\section{Limits and scaling of the two-bias overlay formula}

\subsection{The target and the linear formula}

An overlay target consists of two line gratings of equal pitch $p$, one above the other, the lower one lying in a copper metal layer. The coordinate $x$ runs across the lines. The displacement $s$ of the upper grating is counted toward $+x$ from a position in which symmetry planes of the two gratings coincide, and the overlay $e$ is its unintended part. Two pads share the same $e$ and carry programmed shifts $+d$ and $-d$, with $d>0$, so that $s=e\pm d$. Light of wavelength $\lambda<p$ arrives from vacuum at normal incidence, and the first reflected orders propagate. With $I_{\pm1}$ their powers divided by the incident power, we define the asymmetry and the two pad signals by
\begin{equation}
A(s)=I_{-1}-I_{+1},\qquad A_\pm=A(e\pm d).
\end{equation}

Suppose that $A_\pm=K(e\pm d)$ with the same unknown slope $K\neq0$ on both pads. Then $(A_++A_-)/2=Ke$ and $(A_+-A_-)/2=Kd$, and the estimator
\begin{equation}
\hat e=d\,\frac{A_++A_-}{A_+-A_-}
\label{eq:est}
\end{equation}
equals $e$, whatever the value of $K$. Four premises enter this result: the response is linear in $s$, it vanishes at $s=0$, its slope is the same on both pads, and the signals are free of noise. We relax them one at a time and study the error $\hat e-e$. The numerical example has $e=3$~nm and $d=15$~nm.

\subsection{Symmetry and a model for the slope}

Let each grating and the illumination be symmetric under $x\to-x$. This reflection turns $s$ into $-s$ and exchanges the orders $+1$ and $-1$, so $A$ is odd in $s$. A displacement by one pitch restores the structure, so $A$ has period $p$. Its Fourier series is therefore
\begin{equation}
A(s)=\sum_{m\ge1}K_m\sin(mqs),\qquad q=\frac{2\pi}{p}.
\label{eq:series}
\end{equation}

To obtain definite coefficients we adopt a two-wave model. The order $\pm1$ varies as $\exp(\pm iqx-i\omega t)$ and is the sum of two waves. One is diffracted by the upper grating, with amplitude $a>0$, and acquires the factor $\exp(\mp iqs)$ when that grating is displaced. The other is diffracted by the lower grating and crosses the upper one in zeroth order on both passages, so that its amplitude $b>0$ and relative phase $\phi$ do not depend on $s$. Then
\begin{equation}
I_{\pm1}=\bigl|a\exp(\mp iqs)+b\exp(i\phi)\bigr|^2=a^2+b^2+2ab\cos(\phi\pm qs),
\label{eq:twowave}
\end{equation}
and subtraction leaves a single harmonic,
\begin{equation}
A(s)=K_1\sin qs,\qquad K_1=4ab\sin\phi,\qquad K=qK_1 .
\label{eq:sine}
\end{equation}

Let the gratings be separated by a transparent spacer of thickness $h$ and index $n>1$. With $k=2\pi/\lambda$, the second wave descends with vertical wavenumber $nk$ and returns with $\sqrt{n^2k^2-q^2}$. Collecting the phases that do not depend on $h$ in $\phi_0$, we have
\begin{equation}
\phi=\phi_0+\Gamma h,\qquad \Gamma=nk+\sqrt{n^2k^2-q^2}.
\end{equation}
The slope thus passes through zero at thickness intervals $h_0=\pi/\Gamma$. In the limit of large pitch, expansion of the square root gives
\begin{equation}
h_0=\frac{\lambda}{4n}\left[1+\frac{\lambda^2}{4n^2p^2}+\dots\right],
\end{equation}
while at the opposite limit, $p\to\lambda$, the interval tends to $\lambda/[2(n+\sqrt{n^2-1})]$.

We assume $p=600$~nm, $\lambda=500$~nm, $n=1.5$, $a=0.2$, $b=0.1$ and $\phi=1$~rad. The copper grating is represented by these assumed parameters, and the numbers that follow belong to the model. They give $h_0=91.0$~nm, $K_1=0.0673$ and $K=7.05 \times 10^{-4}$~nm$^{-1}$. The pad signals from Eq.~\eqref{eq:sine} are $A_+=0.01261$ and $A_-=-0.008437$.

\subsection{Dimensionless groups}

The linear problem contains three lengths, $\hat e$, $e$ and $d$, and one inverse length, $K$. Dimensional analysis allows $\hat e/d$ to depend on $e/d$ and $Kd$. Equation~\eqref{eq:est} is unchanged when both signals are multiplied by a common factor, and this invariance removes $Kd$. The same argument removes the overall amplitude of a nonlinear response, but leaves its shape. The pitch sets the scale of that shape and supplies the groups
\begin{equation}
\xi=\frac{e}{d},\qquad \delta=qd,\qquad \epsilon=qe=\xi\delta ,
\end{equation}
of which two are independent. In the example $\xi=0.200$, $\delta=0.157$ and $\epsilon=0.0314$.

A constant offset or an additive noise in the signal does not scale with $K$. Dividing either by $K$ produces a new length, so $K$ returns in the errors that they cause. A fractional difference between the two slopes is already a pure number, and within the linear response its error must be $d$ times a function of that number and of $\xi$.

Two values of $\xi$ are special. At $\xi=1$ the second pad has $s=0$, so $A_-=0$ and Eq.~\eqref{eq:est} returns $d$, provided $A_+\neq0$. Likewise it returns $-d$ at $\xi=-1$. Any disturbance that preserves $A(0)=0$ therefore causes no error at $e=\pm d$.

\subsection{Bias and overlay compared with the pitch}

For the response \eqref{eq:sine}, half the sum of the signals is $K_1\sin\epsilon\cos\delta$ and half their difference is $K_1\cos\epsilon\sin\delta$. Hence
\begin{equation}
\hat e=d\,\frac{\tan\epsilon}{\tan\delta},\qquad
\frac{\hat e}{e}=\frac{\tan\epsilon/\epsilon}{\tan\delta/\delta}.
\label{eq:tan}
\end{equation}
We take $0<\delta<\pi/2$ and $|\epsilon|<\pi/2$, that is, both $d$ and $|e|$ below a quarter pitch. The function $\tan t/t$ has the derivative $(2t-\sin2t)/(2t^2\cos^2t)$, which is positive for $0<t<\pi/2$. The estimator therefore underestimates the magnitude of the overlay for $0<|e|<d$ and overestimates it for $|e|>d$. The crossover lies at $|\xi|=1$, independently of the pitch.

\paragraph{Small phases.} Multiplying the series $\tan\epsilon/\epsilon=1+\epsilon^2/3+2\epsilon^4/15+\dots$ and $\delta\cot\delta=1-(\delta^2/3)(1+\delta^2/15+\dots)$ gives
\begin{equation}
\frac{\hat e}{e}=1+\frac{\epsilon^2-\delta^2}{3}\left[1+\frac{6\epsilon^2+\delta^2}{15}+\dots\right].
\label{eq:expand}
\end{equation}
The leading error, which we call the curvature error, is
\begin{equation}
\Delta_c=\frac{q^2}{3}\,e\,(e^2-d^2).
\label{eq:curv}
\end{equation}
For $|e|\ll d$ it is a change of scale by the factor $1-\delta^2/3$. For $|e|\gg d$ it becomes $q^2e^3/3$ and no longer depends on the bias. Within $|e|\le d$ its magnitude is greatest at $|e|=d/\sqrt3$, where it equals $2q^2d^3/(9\sqrt3)$, or $0.0475$~nm in the example.

At the given overlay, Eq.~\eqref{eq:tan} yields $\hat e=2.976$~nm. The error is $-0.02374$~nm, compared with $\Delta_c=-0.02369$~nm; the second term in the bracket of Eq.~\eqref{eq:expand} is $0.00204$. To leading order, a relative error below a tolerance $\tau$ requires $|d^2-e^2|<3\tau/q^2$. For $\tau=0.01$ this limits the bias to $16.8$~nm.

\paragraph{Bias near a quarter pitch.} Put $\eta=\pi/2-\delta$. Since $d=(\pi/2-\eta)/q$ and $\cot\delta=\tan\eta$,
\begin{equation}
\hat e=\frac{p}{4}\,\eta\left[1-\frac{2\eta}{\pi}+O(\eta^2)\right]\tan\epsilon .
\label{eq:quarter}
\end{equation}
The estimate tends to zero. At $\eta=0$ the displacements of the pads differ by half a pitch, their signals are opposite for any $e$, and the sum carries no information. The following table follows the passage between the two regimes at $e=3$~nm.
\begin{center}
\begin{tabular}{cccc}
\hline
$d$ (nm) & $\delta$ & $\hat e$ from Eq.~\eqref{eq:tan} (nm) & $e+\Delta_c$ (nm)\\
\hline
1 & 0.0105 & 3.001 & 3.001\\
15 & 0.157 & 2.976 & 2.976\\
50 & 0.524 & 2.722 & 2.727\\
100 & 1.05 & 1.814 & 1.904\\
140 & 1.47 & 0.462 & 0.852\\
\hline
\end{tabular}
\end{center}
For the last row, the two terms of Eq.~\eqref{eq:quarter} give $0.461$~nm.

\paragraph{Overlay near a quarter pitch.} With $\zeta=\pi/2-\epsilon$,
\begin{equation}
\hat e=d\cot\delta\left[\frac1\zeta-\frac{\zeta}{3}+\dots\right].
\end{equation}
The pole arises because the pads then lie symmetrically about an extremum of $A$ and give equal signals. For a single harmonic, Eq.~\eqref{eq:tan} can be inverted:
\begin{equation}
e=\frac1q\arctan\!\left(\frac{\hat e}{d}\tan\delta\right),\qquad |e|<\frac p4 .
\end{equation}
The restriction on $e$ is needed because a change of $e$ by $p/2$ reverses both signals, just as a change of sign of the unknown $K_1$ does.

\subsection{Higher harmonics and a vanishing slope}

Return to the series \eqref{eq:series}, with $\sum m^5|K_m|$ finite and $\sum mK_m\neq0$. Expansion in $s$ gives $A=Ks(1+\beta s^2)+O(s^5)$, where
\begin{equation}
K=q\sum_m mK_m,\qquad \beta=-\frac{Cq^2}{6},\qquad C=\frac{\sum_m m^3K_m}{\sum_m mK_m}.
\end{equation}
For the cubic polynomial, half the sum of the signals is $Ke[1+\beta(e^2+3d^2)]$ and half their difference is $Kd[1+\beta(3e^2+d^2)]$. It follows that
\begin{equation}
\hat e-e=-\frac{2\beta e\,(e^2-d^2)}{1+\beta Q},\qquad Q=3e^2+d^2 .
\label{eq:cubic}
\end{equation}
For $|\beta|Q\ll1$ the error is $C\Delta_c$. To this order the higher harmonics rescale the curvature error and leave its dependence on $e$ and $d$ unchanged. For $|\beta|Q\gg1$ the cubic term dominates the response, and
\begin{equation}
\hat e=e\,\frac{e^2+3d^2}{Q}+\frac{2e\,(e^2-d^2)}{\beta Q^2}+O(\beta^{-2}).
\label{eq:purecubic}
\end{equation}
The first term tends to $3e$ for $|e|\ll d$ and to $e/3$ for $|e|\gg d$. The crossover $|\beta|Q=1$ corresponds to $|C|=6/(3\epsilon^2+\delta^2)$, which is $217$ in the example. For negative $\beta$ it is a pole of Eq.~\eqref{eq:cubic}.

With two harmonics in the ratio $\kappa=K_2/K_1$,
\begin{equation}
C=\frac{1+8\kappa}{1+2\kappa}=4-\frac{3}{1+2\kappa}.
\end{equation}
Thus $C\simeq1+6\kappa$ for small $|\kappa|$, and $C\simeq4-3/(2\kappa)$ for large $|\kappa|$, where the effective pitch is halved. The cubic term vanishes at $\kappa=-1/8$ and the slope at $\kappa=-1/2$. An assumed $\kappa=0.1$ gives $C=1.50$ and an error $C\Delta_c=-0.0355$~nm. At $\kappa=-1/2$ the first term of Eq.~\eqref{eq:purecubic} applies and gives $\hat e=8.14$~nm. Small values of $\delta$ and $\epsilon$ are therefore insufficient for linearity when the harmonics cancel in $K$.

\subsection{An asymmetric lower grating}

Let the copper lines lack mirror symmetry, and model this by giving the second wave in Eq.~\eqref{eq:twowave} the amplitude $b(1\mp\gamma)$ in the order $\pm1$. A phase difference between these two amplitudes is equivalent to a displacement of the lower grating, and we absorb it in the origin of $s$. The asymmetry becomes
\begin{equation}
A(s)=4\gamma b^2+4ab\,(\sin\phi\sin qs+\gamma\cos\phi\cos qs).
\label{eq:asym}
\end{equation}
Through first order in $qs$ this is $A_0+Ks$, with $A_0=4\gamma b(b+a\cos\phi)$ and the slope of Eq.~\eqref{eq:sine}. The constant adds to the sum of the signals and cancels in their difference. With $\rho=b/a$, the resulting offset error is
\begin{equation}
\Delta_\gamma=\frac{A_0}{K}=\frac{\gamma}{q}\,\frac{\rho+\cos\phi}{\sin\phi}.
\label{eq:offset}
\end{equation}
The linear signals depend on $e$ and $A_0$ through the single combination $e+A_0/K$, so no choice of biases separates the two within this order. The leading correction in the bias follows from Eq.~\eqref{eq:asym} at $e=0$:
\begin{equation}
\hat e\big|_{e=0}=\gamma d\,\frac{\rho+\cos\delta\cos\phi}{\sin\delta\sin\phi}
=\Delta_\gamma+\frac{\gamma\delta^2}{6q}\,\frac{\rho-2\cos\phi}{\sin\phi}+\dots
\end{equation}

For a weak lower wave, $\rho\ll|\cos\phi|$, Eq.~\eqref{eq:offset} tends to $(\gamma/q)\cot\phi$. For a strong one, $\rho\gg|\cos\phi|$, it grows as $\gamma\rho/(q\sin\phi)$. The two contributions have equal magnitude at $\rho=|\cos\phi|$ and cancel if $\cos\phi=-\rho$. Near the maximum of the slope, $\phi=\pi/2$, the error is $(\gamma/q)(\rho+\pi/2-\phi)$ to first order. Near the zero of the slope at $\phi=0$,
\begin{equation}
\Delta_\gamma=\frac{\gamma}{q}\left[\frac{1+\rho}{\phi}+\frac{\rho-2}{6}\,\phi+\dots\right].
\end{equation}
The leading term exceeds the overlay in magnitude for $|\phi|<\phi_c=|\gamma|(1+\rho)/|\epsilon|$, provided $\phi_c\ll1$.

An assumed imbalance $\gamma=0.002$ gives $\Delta_\gamma=0.236$~nm and $\phi_c=0.0955$~rad. In terms of the spacer, the offset outweighs the overlay within $\phi_c/\Gamma=2.77$~nm of each thickness at which $\phi$ is a multiple of $2\pi$.

\subsection{Unequal slopes}

Let the response be linear with $A_\pm=K(1\pm g)(e\pm d)$ and $|g|<1$. Half the sum of the signals is $K(e+gd)$ and half their difference is $K(d+ge)$, so that
\begin{equation}
\frac{\hat e}{d}=\frac{\xi+g}{1+g\xi},\qquad
\hat e-e=gd\,\frac{1-\xi^2}{1+g\xi}.
\end{equation}
For $|g\xi|\ll1$ the mismatch error is
\begin{equation}
\Delta_g=g\,\frac{d^2-e^2}{d},
\label{eq:gain}
\end{equation}
with a relative correction $-g\xi$. It tends to $gd$ for $|e|\ll d$, where it overtakes the overlay at $|g|\simeq|\xi|$. For $1\ll|\xi|\ll1/|g|$ it is $-ge^2/d$. For $|g\xi|\gg1$ the estimate tends to $d/g$; at $g\xi=-1$ it has a pole. In the limit $g\to1$ the second pad loses its signal, and for $\xi\neq-1$
\begin{equation}
\frac{\hat e}{d}=1-(1-g)\,\frac{1-\xi}{1+\xi}+\dots ,
\end{equation}
so the estimator returns the bias itself. An assumed mismatch $g=0.005$ gives $\Delta_g=0.0720$~nm.

\subsection{Noise}

Add to the linear signals independent noise terms of zero mean and standard deviation $\sigma$. Their sum and difference are uncorrelated, and each has standard deviation $\sqrt2\,\sigma$. Hence
\begin{equation}
\hat e=d\,\frac{e+\ell u}{d+\ell v},\qquad \ell=\frac{\sigma}{\sqrt2\,|K|},
\label{eq:noisy}
\end{equation}
where $u$ and $v$ are uncorrelated variables of zero mean and unit variance. The noise enters through the length $\ell$. For $\ell|v|\ll d$,
\begin{equation}
\hat e=e+\ell\,(u-\xi v)+\frac{\ell^2}{d}\,(\xi v^2-uv)+\dots
\end{equation}
The second-order term has the mean $e\ell^2/d^2$, and the first-order term has the standard deviation
\begin{equation}
\sigma_e=\ell\sqrt{1+\xi^2}.
\label{eq:noise}
\end{equation}
For $|\xi|\ll1$ this is $\ell(1+\xi^2/2+\dots)$, so increasing the bias cannot lower it below $\ell$. For $|\xi|\gg1$ it is $\ell|\xi|[1+1/(2\xi^2)+\dots]$ and grows as $1/d$, because the noise in the difference signal then dominates. The crossover is again at $|\xi|=1$.

When $\ell$ greatly exceeds both $d$ and $|e|$, expansion of Eq.~\eqref{eq:noisy} at fixed $u$ and $v\neq0$ gives $\hat e=du/v+d(ev-du)/(\ell v^2)+\dots$, whose leading term does not contain the overlay. The expansion for weak noise gives way at $\ell=d$, where the difference signal equals its own standard deviation.

An assumed $\sigma=0.0001$ gives $\ell=0.100$~nm and $\sigma_e=0.102$~nm. By Eq.~\eqref{eq:sine}, the crossover $\ell=d$ is reached at $|\sin\phi|=\sigma/(4\sqrt2\,ab\,\delta)=0.00563$.

\subsection{The bias that balances noise and curvature}

Noise favours a large bias, whereas the curvature error grows as $d^2$ once $d\gg|e|$. Take a single harmonic with $\gamma=g=0$, and let $e$ be uniformly distributed over $[-w,w]$, with $qw\ll1$, $qd\ll1$ and $\ell\ll qwd$, so that also $\ell\ll d$. The moments are $\langle e^2\rangle=w^2/3$, $\langle e^4\rangle=w^4/5$ and $\langle e^6\rangle=w^6/7$. With $y=d^2/w^2$, the mean square error formed from Eqs.~\eqref{eq:curv} and \eqref{eq:noise} is
\begin{equation}
M=\langle\Delta_c^2+\sigma_e^2\rangle
=\frac{q^4w^6}{9}\left(\frac17-\frac{2y}{5}+\frac{y^2}{3}\right)+\ell^2\left(1+\frac{1}{3y}\right).
\end{equation}
This function is convex for $y>0$, and its minimum satisfies
\begin{equation}
y^2\left(y-\frac35\right)=\Lambda,\qquad \Lambda=\frac{9\ell^2}{2q^4w^6}.
\label{eq:opt}
\end{equation}
One group thus fixes the optimum. For $\Lambda\ll1$ the root is $y=3/5+(5/3)^2\Lambda+\dots$, and the best bias approaches $\sqrt{3/5}\,w$, placing the zeros of the curvature error inside the range of overlays. For $\Lambda\gg1$ the root is $y=\Lambda^{1/3}+1/5+\dots$, and
\begin{equation}
d_{\rm opt}=d_\infty\left[1+\frac{w^2}{10\,d_\infty^2}+\dots\right],\qquad
d_\infty=\left(\frac92\right)^{1/6}\left(\frac{\ell}{q^2}\right)^{1/3}.
\label{eq:dinf}
\end{equation}
The leading term is independent of $w$ and scales as $\ell^{1/3}p^{2/3}$. The two limiting values of $y$ meet at $\Lambda=(3/5)^3$.

For an assumed range $w=5$~nm, $\Lambda=241$, which lies in the second regime. Here $d_\infty=12.5$~nm, and the root of Eq.~\eqref{eq:opt} gives $d_{\rm opt}=12.7$~nm. The root-mean-square error is $0.1040$~nm at the optimum and $0.1045$~nm at $d=15$~nm, an increase of less than one percent.

\subsection{Comparison of the errors}

The table collects the leading errors for a single harmonic. The dependence on $d$ is that for $d\gg|e|$, and the dependence on $p$ is taken at fixed $a$, $b$, $\phi$, $\gamma$, $g$ and $\sigma$.
\begin{center}
\begin{tabular}{lcccc}
\hline
Source & Equation & Bias & Pitch & Model value (nm)\\
\hline
Curvature, $\Delta_c$ & \eqref{eq:curv} & $d^2$ & $p^{-2}$ & $-0.0237$\\
Offset, $\Delta_\gamma$ & \eqref{eq:offset} & $d^0$ & $p$ & $0.236$\\
Mismatch, $\Delta_g$ & \eqref{eq:gain} & $d$ & $p^0$ & $0.0720$\\
Noise, $\sigma_e$ & \eqref{eq:noise} & $d^0$ & $p$ & $0.102$\\
\hline
\end{tabular}
\end{center}
For the assumed parameters the offset is the largest error and the curvature the smallest. The three systematic terms add to $0.284$~nm. Inserting the unexpanded signals of Eq.~\eqref{eq:asym}, multiplied by $1\pm g$, into Eq.~\eqref{eq:est} gives an error of $0.284$~nm.

Equating the leading forms locates the crossovers in the bias. For $d\gg|e|$, the mismatch error reaches $\ell$ at $d=\ell/|g|=20.1$~nm, and the curvature error reaches $\ell$ at $d=\sqrt{3\ell/(q^2|e|)}=30.2$~nm. The ratio $\Delta_c/\Delta_g=-q^2ed/(3g)$ has unit magnitude at $d=3|g|/(q^2|e|)=45.6$~nm. The given bias lies below all three. Since $|\Delta_c|/\sigma_e$ scales as $p^{-3}$, these two errors would be equal at a pitch of $368$~nm. That pitch is smaller than $\lambda$, so, with the other parameters held at their values in the example, $\sigma_e$ exceeds $|\Delta_c|$ at every pitch for which the first orders propagate.

Which error dominates at which bias? The figure shows the magnitudes of the four leading errors against $d$, with $e=3$ nm, $p=600$ nm and the other parameters as in the example. The constant offset is the largest over a wide range around the given bias; the noise exceeds it only at the smallest biases, while the curvature and mismatch errors vanish at $d=e$, then grow as $d^2$ and $d$, and overtake it close to their own crossing near $46$ nm.

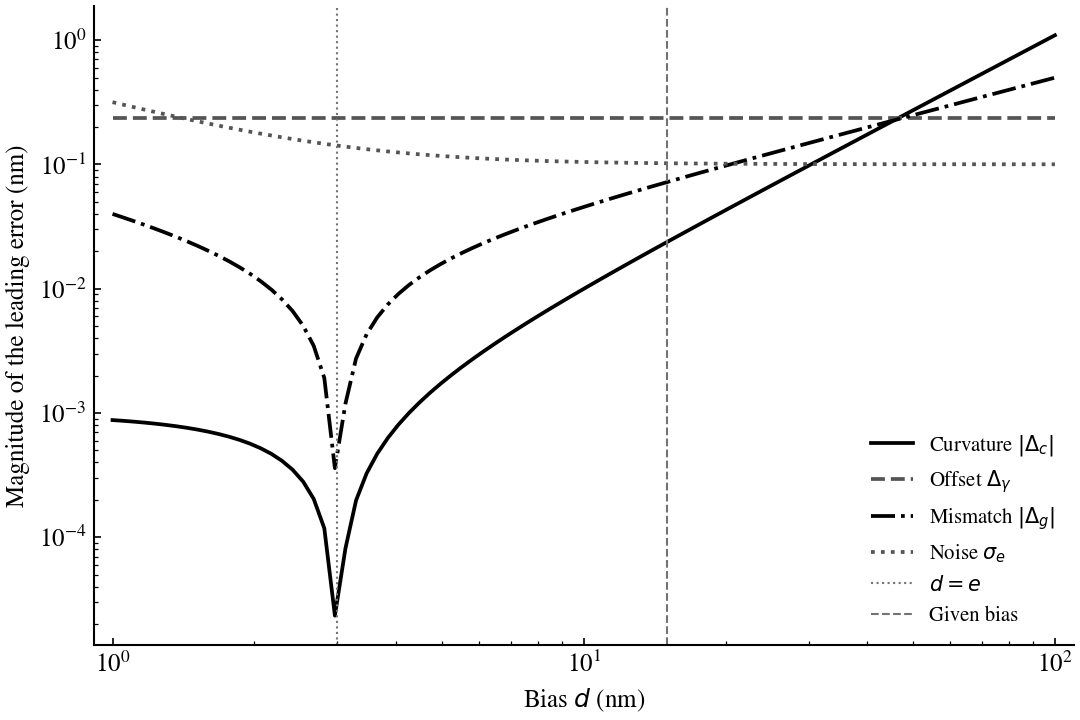

Dividing each leading error by $e\neq0$ gives the conditions under which each of these leading errors is small compared with the overlay:
\begin{equation}
\frac{|\epsilon^2-\delta^2|}{3}\ll1,\qquad
\left|\frac{\gamma(\rho+\cos\phi)}{\epsilon\sin\phi}\right|\ll1,\qquad
\left|\frac{g(1-\xi^2)}{\xi}\right|\ll1,\qquad
\ell\sqrt{\frac1{e^2}+\frac1{d^2}}\ll1 .
\end{equation}
As $e\to0$ the curvature error vanishes in proportion to $e$, while the other three tend to $\Delta_\gamma$, $gd$ and $\ell$.